TM0-TO-TE1 CONVERSION IN A SILICON RIB TAPER: HOW THE RESIDUAL RESPONDS

Question
A model silicon rib widens linearly through the avoided crossing of TM0 and TE1. TM0 is launched. One condition is then changed at a time: length, splitting at the crossing, wavelength, width range, position of the crossing, direction of travel. Does the power left in TM0 rise or fall, and by how much?

1. MODEL AND CONVENTIONS

– Fields vary as exp[i(ωt − βz)]. Amplitudes a (TM0) and b (TE1) are normalised to power. The common phase is removed.
– No loss, no reflection, two modes. Coupling κ is real and constant.
– Half-mismatch δ = (β_TM0 − β_TE1)/2 = αz, with z = 0 at phase matching.

  i da/dz = αz a + κ b
  i db/dz = κ a − αz b

– Local eigenmodes lie at ±√(κ² + δ²) about the mean propagation constant. Their smallest index splitting is Δn = κλ/π, hence κ = πΔn/λ.
– Near the crossing width w₀: n_TE1 − n_TM0 = G(w − w₀), with G > 0 constant for the unmixed modes.
– Total width change W over length L: |α| = πGW/(λL).

2. RESIDUAL AFTER A FULL SWEEP

Take α > 0 first. Scale: x = √α z, k = κ/√α, q = k²/4. Then

  i da/dx = x a + k b,  i db/dx = k a − x b.

Step 1: from the crossing outwards. Eliminating b gives a″ + (k² + x² + i)a = 0. Put a = exp(−ix²/2) f:

  f″ − 2ix f′ + k² f = 0.

In the variable s = ix² this is Kummer's equation. With M the confluent hypergeometric function ₁F₁, the starts (1, 0) and (0, 1) at x = 0 give for a

  A(x) = exp(−ix²/2) M(iq, 1/2, ix²)
  B(x) = −ikx exp(−ix²/2) M(1/2 + iq, 3/2, ix²).

The coupling matrix is Hermitian and traceless, so the propagator from 0 to x is

  U(x) = [[A, B], [−B*, A*]],  |A|² + |B|² = 1.

Step 2: the incoming half. With H(x) = [[x, k], [k, −x]] and σ = diag(1, −1), σH(−x)σ = −H(x). The propagator from −X to 0 is therefore σU(X)†σ. The whole sweep is

  T = U(X) σ U(X)† σ,  T₁₁ = |A|² − |B|² = 2|A|² − 1.

Step 3: the limit X → ∞. The part of M that survives at large x has modulus √π exp(−πq/2)/|Γ(1/2 − iq)|. With |Γ(1/2 + iq)|² = π/cosh πq,

  |A|² → exp(−πq) cosh πq = [1 + exp(−2πq)]/2.

Hence T₁₁ → exp(−2πq), and the residual power is

  P = T₁₁² = exp(−4πq) = exp(−πκ²/|α|).

For α < 0, exchange a and b. T is unitary with determinant 1, so |T₂₂| = |T₁₁| and the same P follows.

Weak-coupling check: to first order in κ the converted power is κ²|∫exp(−iαz²)dz|² over all z. This equals πκ²/|α|, the first term of 1 − P.

3. THE FORM NEEDED FOR PREDICTIONS

Insert κ and |α|:

  P = exp(−E),  E = π²Δn²L/(λGW).

Solve for length at fixed width range:

  L = [λGW/(π²Δn²)] ln(1/P).

Within this law, length is linear in the logarithm of the extinction 1/P. For small independent changes,

  dP/P = −E (dL/L + 2 dΔn/Δn − dλ/λ − dG/G − dW/W).

The bracket gives the sign. E gives the leverage.

4. REFERENCE TAPER

Given: λ = 1550 nm, L = 0.5 mm, W = 400 nm, centred on w₀.
Assumed model parameters: Δn = 0.02, G = 0.001 per nm.

  κ = 40.5 per mm
  |α| = 1620 per mm²
  E = 3.18
  P = 0.0414, an extinction of 13.8 dB

E exceeds 1, so a small relative change in L appears enlarged in P. All results below belong to this model.

5. PREDICTIONS BY REASONING

Change 1. Length doubled, widths kept.
The crossing is swept at half the rate. E doubles. P falls to its own square; the extinction in dB doubles.

Change 2. Splitting Δn reduced to 0.8 of its value, all else kept.
Coupling weakens, and it enters squared. E is multiplied by 0.640. P rises. To restore it, L must grow by the factor 1.56.

Change 3. Wavelength raised to 1600 nm, with Δn, G and w₀ held fixed.
Two effects compete. κ² falls as 1/λ², which hurts conversion. |α| falls as 1/λ, which helps. The square wins: E ∝ 1/λ, and P rises.

Change 4. Width range doubled about w₀, length kept.
The crossing is passed twice as fast. E halves. P rises to its square root. If length is doubled too, the sweep rate returns to its old value and P does not change.

Change 5. Crossing moved by 40 nm towards larger width, with Δn and G kept.
The taper meets the same crossing at the same rate, only later. E contains no w₀. The full-sweep law predicts no change.

Change 6. Taper run backwards with TE1 launched.
α changes sign and the two amplitudes exchange roles. The law contains |α|. The fraction left in the launched mode is unchanged.

6. CALCULATION

Reference: P = 0.0414

1. Length doubled: P = 0.00172
   Change in extinction: +13.8 dB

2. Splitting reduced: P = 0.130
   Residual multiplied by 3.15

3. Longer wavelength: P = 0.0458
   Relative rise: 10.5 %
   Small-change estimate E Δλ/λ: 10.3 %

4. Width range doubled: P = 0.204
   Residual multiplied by 4.91

5. Crossing moved: P = 0.0414

6. Reversed, TE1 launched: P = 0.0414

The signs agree with section 5. Equal percentage changes need not have equal effects: for small ones, Δn has twice the leverage of L.

At every length shown, reducing the splitting leaves more power in the launched mode than the reference taper does, and doubling the width range leaves more still. The curves give the full-sweep P against L at λ = 1550 nm and G = 0.001 per nm; the reference has Δn = 0.02 and W = 400 nm, and each of the other two curves changes only one of these, to Δn = 0.0160 or W = 800 nm. On the logarithmic scale all three are straight lines, and the one for the doubled width range has half the slope of the reference.

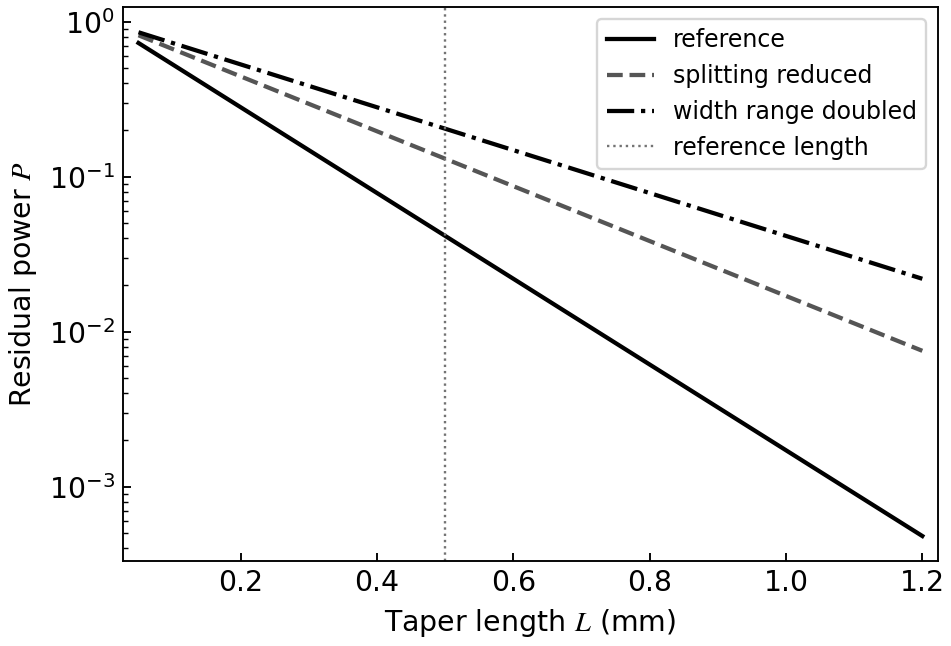

7. A TARGET CHANGED INSTEAD OF THE DEVICE

Raise the required extinction from 20 dB to 30 dB at fixed W, Δn, G and λ.

Reasoning: the residual must fall by a factor of ten. Length does not grow tenfold. Each factor of ten adds ln 10 to E, and therefore adds the same length

  L₁₀ = λGW ln 10/(π²Δn²) = 0.362 mm.

Calculation:

  20 dB: L = 0.723 mm
  30 dB: L = 1.08 mm

The ratio of lengths is 1.50. It equals the ratio of the extinctions in dB.

8. DOES THE FINITE TAPER FOLLOW THE PREDICTIONS?

The law was derived for an unlimited sweep, whereas the reference taper stops at |n_TE1 − n_TM0| = 0.200. This is 10 times Δn. The same propagator covers the finite case.

Attach straight guides of the end widths, without reflection. Their ports are the local eigenmodes, named after their larger unmixed component. Let the scaled distances from the crossing be X₁ at the input and X₂ at the output. Define

  v_j = (cos χ_j, sin χ_j),  tan 2χ_j = k/X_j,
  u_j = U(X_j)† v_j.

For α > 0 the launched eigenmode is σv₁ and the residual eigenmode is v₂. The factors σ next to the input cancel, so

  residual amplitude = u₂† σ u₁,  P_finite = |u₂† σ u₁|².

For α < 0 the exchange of a and b again leaves the residual power unchanged.

Results, finite taper against full-sweep law:

  Reference: 0.0412 against 0.0414
  Length doubled: 0.00173 against 0.00172
  Target of 30 dB: 0.00101 against 0.00100
  Crossing moved: 0.0413 against 0.0414

The largest relative difference between the two values in these four cases is 1.4 %. The predictions for doubled length and for the stricter target therefore survive the finite ends to that accuracy, and moving the crossing changes the residual of the finite taper by 0.029 %.

9. SUMMARY OF THE METHOD

– Write the change as a change in κ² and in |α|.
– Form the ratio κ²/|α|. If it grows, the residual falls.
– Multiply E by the ratio's factor f. The new residual is P^f.
– Apply this to the full-sweep law; when the ends are finite, evaluate u₂† σ u₁.